Dear colleague,

Two surface sites are enough to show how HCl limits the coverage left by an AlCl₃ pulse on hydroxylated alumina. Each site exchanges one ligand reversibly:

OH + AlCl₃ ⇌ OAlCl₂ + HCl

Premises: the gas is ideal, the temperature and the partial pressures p(AlCl₃) and p(HCl) at the surface are constant, and no other reaction occurs. Here p(AlCl₃) counts monomers. Both sites have the same rate constants, whatever the state of the neighbour. The coverage θ is the mean fraction of the initial OH sites that have become OAlCl₂, and its saturated value is the limit of long exposure.

An OH site reacts at the rate a = k₁ p(AlCl₃), and an OAlCl₂ site reverts at the rate b = k₂ p(HCl). Define K = k₁/k₂ and r = p(AlCl₃)/p(HCl). Then a/b = K r, where K is dimensionless.

Let P₀, P₁ and P₂ be the probabilities that zero, one or two sites are converted:

dP₀/dt = b P₁ − 2a P₀
dP₁/dt = −(a + b) P₁ + 2a P₀ + 2b P₂
dP₂/dt = a P₁ − 2b P₂

In the steady state the first line gives P₁/2 = K r P₀, and the third gives P₂ = (K r)² P₀. Since the probabilities sum to one, P₀ = 1/(1 + K r)². The coverage is therefore

θ = (P₁ + 2P₂)/2 = [K r + (K r)²]/(1 + K r)² = K r/(1 + K r).

The approach to this value follows from the same three equations:

dθ/dt = a(1 − θ) − bθ

Starting from a fully hydroxylated pair, with θ∞ the saturated coverage,

θ(t) = θ∞ [1 − exp(−t/τ)], τ = 1/(a + b).

Multiplying both partial pressures by a factor f leaves θ∞ unchanged and divides τ by f.

For numbers, take the assumed model values K = 1.5 and k₂ = 0.2 Pa⁻¹ s⁻¹, and three gas mixtures:

Mixture 1: p(AlCl₃) = 10 Pa, p(HCl) = 5 Pa
r = 2; P₀, P₁, P₂ = 0.0625, 0.375, 0.562
θ∞ = 0.750; τ = 0.250 s

Mixture 2: p(AlCl₃) = 100 Pa, p(HCl) = 50 Pa
r = 2; P₀, P₁, P₂ = 0.0625, 0.375, 0.562
θ∞ = 0.750; τ = 0.0250 s

Mixture 3: p(AlCl₃) = 10 Pa, p(HCl) = 50 Pa
r = 0.200; P₀, P₁, P₂ = 0.592, 0.355, 0.0533
θ∞ = 0.231; τ = 0.0769 s

From mixture 1 to mixture 2 the total pressure rises at fixed r, and the saturated coverage stays the same. From mixture 1 to mixture 3 only HCl is added, and the coverage falls.

The approach to saturation, θ(t) = θ∞ [1 − exp(−t/τ)], is plotted for the three mixtures, starting from fully hydroxylated pairs, with K = 1.5 and k₂ = 0.2 Pa⁻¹ s⁻¹ held fixed. Mixtures 1 and 2 approach the same plateau, mixture 2 much sooner, while mixture 3 levels off at a lower coverage.

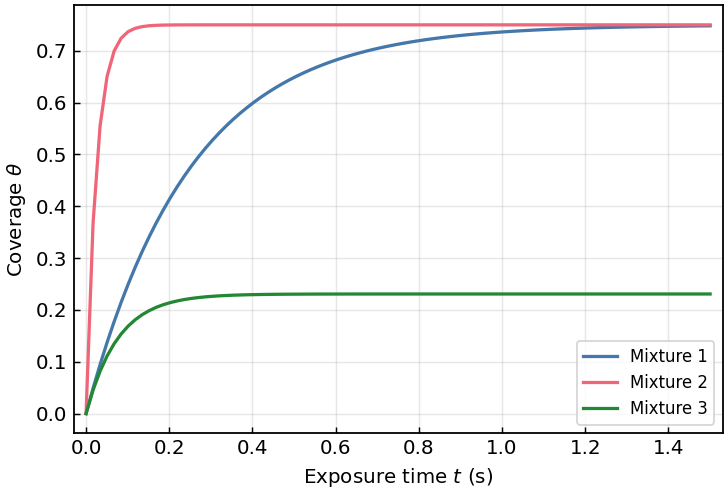

Now compare this with the general statement. For N independent sites, the probability of n conversions is

P(n) = C(N,n) (K r)ⁿ/(1 + K r)ᴺ,

where C(N,n) counts the ways to choose the n converted sites. The mean of n/N is again K r/(1 + K r). The two-site result is thus the general law itself, with no correction for the small number of sites. Under these premises, a longer pulse at fixed r brings θ closer to θ∞, while raising θ∞ at constant K requires a larger r.